Dear colleague,

You know the eigenstates of an infinite crystal as Bloch waves. When the crystal is cut, translation symmetry is lost, but the equations far from the cuts are unchanged. I show below how this fact turns the eigenvalue problem of a sufficiently long chain into a determinant of fixed size. I then apply the result to a zigzag graphene ribbon at fixed momentum.

\section*{1. Premises and conventions}

Take a chain of cells $j=1,\dots,N$ with $d$ orbitals per cell, assumed orthonormal. The state in cell $j$ is a column $\psi_j$ of $d$ amplitudes. Hopping reaches at most $R\ge1$ cells and is described by $d\times d$ matrices $h_r$ with $h_{-r}=h_r^\dagger$. The truncated Hamiltonian acts as
\begin{equation}
(H\psi)_j=\sum_{r=-R}^{R}h_r\,\psi_{j+r},\qquad 1\le j\le N,
\label{H}
\end{equation}
where terms with $j+r$ outside $1,\dots,N$ are dropped. A Hermitian matrix $W$ may alter energies and hoppings among the first $R$ and last $R$ cells, which I call the boundary cells. We seek real $E$ and nonzero $\psi$ with $(H+W-E)\psi=0$.

For complex $z\neq0$ define
\begin{equation}
H(z)=\sum_{r=-R}^{R}h_r z^r .
\label{Hz}
\end{equation}
At $z=e^{iq}$ this is the Bloch Hamiltonian with phase $q$ per cell. I make two assumptions:
\begin{itemize}
\item[(a)] $\det(H(z)-E)$ is not identically zero in $z$. Equivalently, the infinite crystal has no flat band at $E$, since a Laurent polynomial that vanishes on the whole unit circle vanishes identically.
\item[(b)] $N\ge 2R(d+1)$.
\end{itemize}

\section*{2. Bulk and boundary equations}

The rows of the eigenvalue equation for cells $R+1,\dots,N-R$ contain neither a dropped term nor $W$. Put $A_m=h_{m-R}-E\,\delta_{mR}\mathbf 1$. After relabelling, these bulk equations read
\begin{equation}
\sum_{m=0}^{2R}A_m\psi_{j+m}=0,\qquad 1\le j\le N-2R .
\label{bulk}
\end{equation}
The matching polynomial is $A(z)=\sum_m A_mz^m=z^R(H(z)-E)$, and we write
\begin{equation}
p(z)=\det A(z)=z^{dR}\det(H(z)-E).
\label{p}
\end{equation}
It has degree at most $2dR$. The remaining $2dR$ scalar equations, from the boundary cells, are kept for Section 5.

\section*{3. There are $2dR$ bulk solutions}

Equation \eqref{bulk} is a set of $d(N-2R)$ scalar equations for $dN$ amplitudes. We need to know whether the equations are independent. Suppose that rows $y_j$ combine them to zero. The coefficient of $\psi_i$ in the combination must then vanish:
\begin{equation}
\sum_{j}y_jA_{i-j}=0,\qquad 1\le i\le N .
\end{equation}
The left side is the coefficient of $z^i$ in $y(z)A(z)$, with $y(z)=\sum_jy_jz^j$. This product has no powers outside $1,\dots,N$, so $y(z)A(z)=0$. Multiply from the right by the adjugate matrix, which satisfies $A\,\mathrm{adj}A=p\,\mathbf 1$. This gives $y(z)p(z)=0$. By assumption (a), $p$ is not the zero polynomial, hence $y=0$. The equations are independent, and the solution space has dimension
\begin{equation}
dN-d(N-2R)=2dR .
\label{count}
\end{equation}

\section*{4. What the solutions look like}

\textbf{Roots.} Hermiticity and real $E$ give $A_m^\dagger=A_{2R-m}$, so the coefficients of $p$ obey $p_m^*=p_{2dR-m}$. If $z^s$ is the lowest power in $p$, the highest is therefore $z^{2dR-s}$. The number of nonzero roots, counted with multiplicity, is
\begin{equation}
n=2dR-2s .
\end{equation}
The coefficient of $z^{2dR}$ is $\det h_R$. Thus $s>0$ precisely when the outermost hopping matrix is singular. Call the distinct nonzero roots $z_\ell$ and their multiplicities $\mu_\ell$.

\textbf{A scalar recurrence.} Let $T$ be the shift, $(T\psi)_j=\psi_{j+1}$, so that \eqref{bulk} says $(A(T)\psi)_j=0$. The entries of $\mathrm{adj}A(z)$ are polynomials of degree at most $2R(d-1)$. Applying $\mathrm{adj}A(T)$ forms combinations of available bulk equations and yields
\begin{equation}
\sum_{m=s}^{2dR-s}p_m\,\psi_{j+m}=0,\qquad 1\le j\le N-2dR .
\label{rec}
\end{equation}
Each amplitude now obeys the same scalar recurrence, of order $n$, on the cells $s+1,\dots,N-s$. Its first and last coefficients are nonzero. By the standard theorem on such recurrences, its solutions are spanned by the $n$ sequences $j^az_\ell^j$ with $0\le a<\mu_\ell$. Hence
\begin{equation}
\psi_j=\chi_j\equiv\sum_\ell\sum_{a=0}^{\mu_\ell-1}j^a z_\ell^{\,j}\,v_{\ell a},\qquad s<j\le N-s,
\label{chi}
\end{equation}
with constant columns $v_{\ell a}$.

\textbf{The sum solves the infinite crystal.} Define $\chi_j$ by \eqref{chi} for every integer $j$. The sequence $f=A(T)\chi$ is built from the same $n$ sequences, because a shift maps their span into itself. It therefore obeys the recurrence of order $n$ for all $j$. It also vanishes whenever the cells $j,\dots,j+2R$ lie within $s+1,\dots,N-s$, since $\chi=\psi$ there. By assumption (b) this happens at
\begin{equation}
N-2s-2R\;\ge\;2dR-2s=n
\end{equation}
consecutive places. A sequence that obeys this recurrence and has $n$ consecutive zeros is zero. Thus $A(T)\chi=0$ for all integers $j$.

Sequences that belong to different roots are independent, so the part of $\chi$ at each root is a solution by itself. For a pure exponential $z_\ell^ju$ the condition is
\begin{equation}
\bigl(H(z_\ell)-E\bigr)u=0 .
\label{null}
\end{equation}
If powers of $j$ occur, the column multiplying the highest power obeys the same condition, because $A(T)(j^az^jv)=z^j\,(j^aA(z)v+\text{lower powers of }j)$.

Polynomial factors can arise at repeated roots. Let $u(z)$ be a column, analytic near $z_\ell$, for which $A(z)u(z)$ vanishes there to order $b$. Since $A(T)z^ju(z)=z^jA(z)u(z)$, differentiation shows that
\begin{equation}
\partial_z^a\bigl[z^ju(z)\bigr]_{z=z_\ell},\qquad 0\le a<b,
\label{deriv}
\end{equation}
also solve the bulk equations. A repeated root need not produce powers of $j$: it can instead have several independent columns $u$.

At a simple root there is exactly one column $u$, up to a factor. To see this, suppose that $A(z_\ell)$ has $\kappa$ independent null columns and use them as the first columns of a new basis. Then $\kappa$ columns of the transformed $A(z)$ contain the factor $z-z_\ell$, so $p$ has a root of order at least $\kappa$. For a simple root $\kappa=1$.

\textbf{Edge-supported solutions.} The difference $\varphi=\psi-\chi$ solves \eqref{bulk} and lives on the first $s$ and last $s$ cells. Between these groups lie $N-2s\ge2R$ empty cells, so no bulk equation, which spans $2R+1$ cells, touches both groups. The left and right parts are thus separate solutions. If $h_R$ is invertible, then $s=0$ and they are absent. If it is singular, they exist: a column $v$ with $h_{-R}v=0$, placed on cell 1 with zeros elsewhere, enters the single bulk equation $j=1$, through $A_0v=h_{-R}v=0$. In the same way, a null column of $h_R$ can be placed on cell $N$.

A combination $\chi$ that vanishes on the middle $N-2s\ge n$ cells vanishes everywhere, so the two kinds of solution are independent. Their numbers add up to $2dR$. When all nonzero roots are simple, $n$ solutions are exponentials and $2s$ are edge-supported.

\section*{5. The boundary matrix}

Choose a basis $\Psi^{(1)},\dots,\Psi^{(2dR)}$ of the bulk solutions at energy $E$. Every eigenstate satisfies the bulk equations, so it has the form $\psi=\sum_\alpha c_\alpha\Psi^{(\alpha)}$. What remains are the $2dR$ scalar rows $\beta$ of the boundary cells. Define
\begin{equation}
B_{\beta\alpha}(E)=\bigl[(H+W-E)\Psi^{(\alpha)}\bigr]_\beta .
\label{B}
\end{equation}
The full eigenvalue equation is then $Bc=0$. Because the basis is independent, nonzero $c$ means nonzero $\psi$. This proves the generalised Bloch theorem: under (a) and (b),
\begin{equation}
E\ \text{is an eigenvalue}\iff\det B(E)=0,
\label{theorem}
\end{equation}
and the degeneracy of $E$ is the dimension of the null space of $B(E)$. A change of basis multiplies $\det B$ by a nonzero factor and leaves the condition intact. The matrix has size $2dR$ for every $N$ allowed by (b).

\section*{6. The zigzag ribbon}

Now take a model ribbon: one orbital per carbon site, zero site energy, and hopping $-t$ with $t>0$ between nearest neighbours. The ribbon consists of $N$ zigzag chains that run along $x$ with period $a$. Chain $j$ has sites $A_j$ and $B_j$ in each period. Each $A_j$ has two neighbours $B_j$, displaced by $\pm a/2$ along $x$. Each $B_j$ has one further neighbour, $A_{j+1}$, at the same $x$.

Attach the phase $e^{ikx}$ to each site. The two bonds within a chain then add up to $-tg$, with
\begin{equation}
g=2\cos(ka/2),
\label{g}
\end{equation}
and the equations across the ribbon are
\begin{equation}
EA_j=-t(gB_j+B_{j-1}),\qquad EB_j=-t(gA_j+A_{j+1}).
\label{rib}
\end{equation}
The cuts impose $B_0=0$ and $A_{N+1}=0$, and $W=0$. So $d=2$, $R=1$, $2dR=4$, and (b) requires $N\ge6$. With amplitudes ordered $(A,B)$,
\begin{equation}
H(z)=-t\begin{pmatrix}0&g+z^{-1}\\ g+z&0\end{pmatrix},\qquad
h_1=-t\begin{pmatrix}0&0\\1&0\end{pmatrix}.
\end{equation}
I take $k$ such that $0<g<N/(N+1)$.

\textbf{The four solutions.} The polynomial \eqref{p} is
\begin{equation}
p(z)=z\bigl[-t^2gz^2+(E^2-t^2-t^2g^2)z-t^2g\bigr].
\label{prib}
\end{equation}
It is not identically zero, so (a) holds. Here $s=1$ and $n=2$, and the two nonzero roots are $z$ and $1/z$, with
\begin{equation}
E^2=t^2(g+z)(g+z^{-1}).
\label{disp}
\end{equation}
No eigenvalue is zero: at $E=0$, \eqref{rib} with $B_0=0$ gives $B_1=0$, then $B_2=0$ and so on, and likewise all $A_j=0$, starting from $A_{N+1}=0$. For $E\ne0$ a null column of $H(z)-E$ is
\begin{equation}
u(z)=\begin{pmatrix}t(g+z^{-1})\\-E\end{pmatrix}.
\label{u}
\end{equation}
For $z^2\ne1$ the basis is $z^ju(z)$, $z^{-j}u(1/z)$, the state on $A_1$ alone and the state on $B_N$ alone.

\textbf{The determinant.} An exponential satisfies the equations of the infinite crystal. Its entry in a boundary row is therefore minus the dropped term: $tB_0$ in row $A_1$ and $tA_{N+1}$ in row $B_N$. With rows ordered $A_1,B_1,A_N,B_N$,
\begin{equation}
B=\begin{pmatrix}
-tE&-tE&-E&0\\
0&0&-tg&0\\
0&0&0&-tg\\
t^2(g+z^{-1})z^{N+1}&t^2(g+z)z^{-N-1}&0&-E
\end{pmatrix}.
\label{Brib}
\end{equation}
Expansion along the two middle rows gives
\begin{equation}
\det B=t^5g^2E\,\bigl[g(z^{N+1}-z^{-N-1})+z^N-z^{-N}\bigr].
\label{detB}
\end{equation}
The bracket must vanish.

\textbf{Extended states.} For $z=e^{i\theta}$ with $0<\theta<\pi$ the condition is
\begin{equation}
g\sin[(N+1)\theta]+\sin(N\theta)=0 .
\label{ext}
\end{equation}
At $\theta_m=m\pi/(N+1)$, $m=1,\dots,N$, the left side equals $(-1)^{m+1}\sin\theta_m$. It changes sign between neighbouring points, so there are at least $N-1$ roots. Each gives two energies, $E=\pm t\sqrt{1+g^2+2g\cos\theta}$, with $|E|>t(1-g)$.

\textbf{Edge states.} For $z=-e^{-\lambda}$ with $\lambda>0$ the condition becomes
\begin{equation}
g=\frac{\sinh(N\lambda)}{\sinh[(N+1)\lambda]} .
\label{lam}
\end{equation}
The right side falls from $N/(N+1)$ at $\lambda\to0$ to zero at $\lambda\to\infty$. Its logarithmic derivative, $N\coth(N\lambda)-(N+1)\coth[(N+1)\lambda]$, is negative because $y\coth y$ increases for $y>0$. Hence there is one solution $\lambda$. Inserting \eqref{lam} in \eqref{disp} and using $\sinh^2\alpha+\sinh^2\beta-2\sinh\alpha\sinh\beta\cosh(\alpha-\beta)=\sinh^2(\alpha-\beta)$, we find
\begin{equation}
E=\pm\,t\,\frac{\sinh\lambda}{\sinh[(N+1)\lambda]} .
\label{Eedge}
\end{equation}
Equation \eqref{disp} gives $E^2=t^2(1+g^2-2g\cosh\lambda)<t^2(1-g)^2$, so this pair lies closer to zero than all the extended states. With the $2(N-1)$ extended energies it makes $2N$ distinct eigenvalues, which is the complete spectrum.

The null vector of \eqref{Brib} is $c=(1,-1,0,0)$: these open edges do not use the two edge-supported solutions. Up to a common factor, the states are
\begin{equation}
A_j=(-1)^j\sinh[(N+1-j)\lambda],\qquad B_j=\mp(-1)^j\sinh(j\lambda),
\label{state}
\end{equation}
with the upper sign for $E>0$. The $A$ amplitudes are largest at chain $1$, the $B$ amplitudes at chain $N$.

\textbf{A repeated root.} At $E^2=t^2(1-g)^2$ both roots merge at $z=-1$. The second solution is then $\partial_z[z^ju(z)]$ at fixed $E$, as in \eqref{deriv}, and contains a factor $j$. Its entries in rows $A_1$ and $B_N$ are $0$ and $t^2(-1)^N[(N+1)g-N]$. The determinant vanishes precisely at $g=N/(N+1)$, the limit of \eqref{lam} at $\lambda\to0$. There the edge pair joins the edge of the range of extended energies.

\section*{7. Numbers}

Take $N=10$ chains, $ka=0.8\pi$ and an assumed hopping $t=3$ eV. Equation \eqref{g} gives $g=0.6180$, below $N/(N+1)=0.9091$, so the edge pair exists. Equation \eqref{lam} gives $\lambda=0.4812$, and \eqref{Eedge} gives
\begin{equation}
E=\pm\,15.08\ \text{meV}.
\end{equation}
All extended states of this model lie beyond $t(1-g)=1.15$ eV on either side of zero. From chain 1 to chain 2 the $A$ amplitude changes sign and its magnitude falls by the factor 0.618. Diagonalising the full $2N\times2N$ matrix gives 15.08 meV for the smallest positive energy, in agreement with the $4\times4$ boundary determinant.

The energy $E$ of the two lowest positive levels is plotted against $ka/\pi$, together with $t|1-g|$, for $N=10$ chains and $t=3$ eV. At the marked momentum $ka=0.700\pi$, where $g=N/(N+1)$, the lowest level crosses $t|1-g|$ and becomes the edge state, which falls towards zero as $ka$ grows. The next level stays above $t|1-g|$ throughout the range shown.

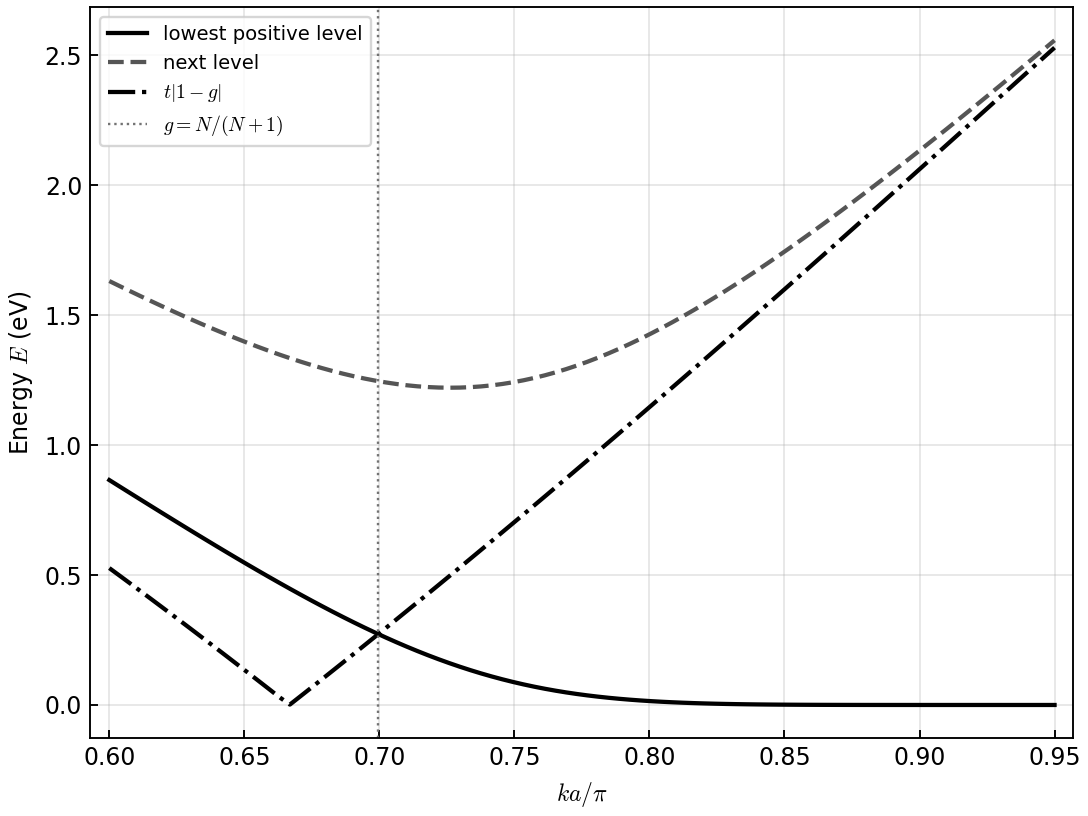

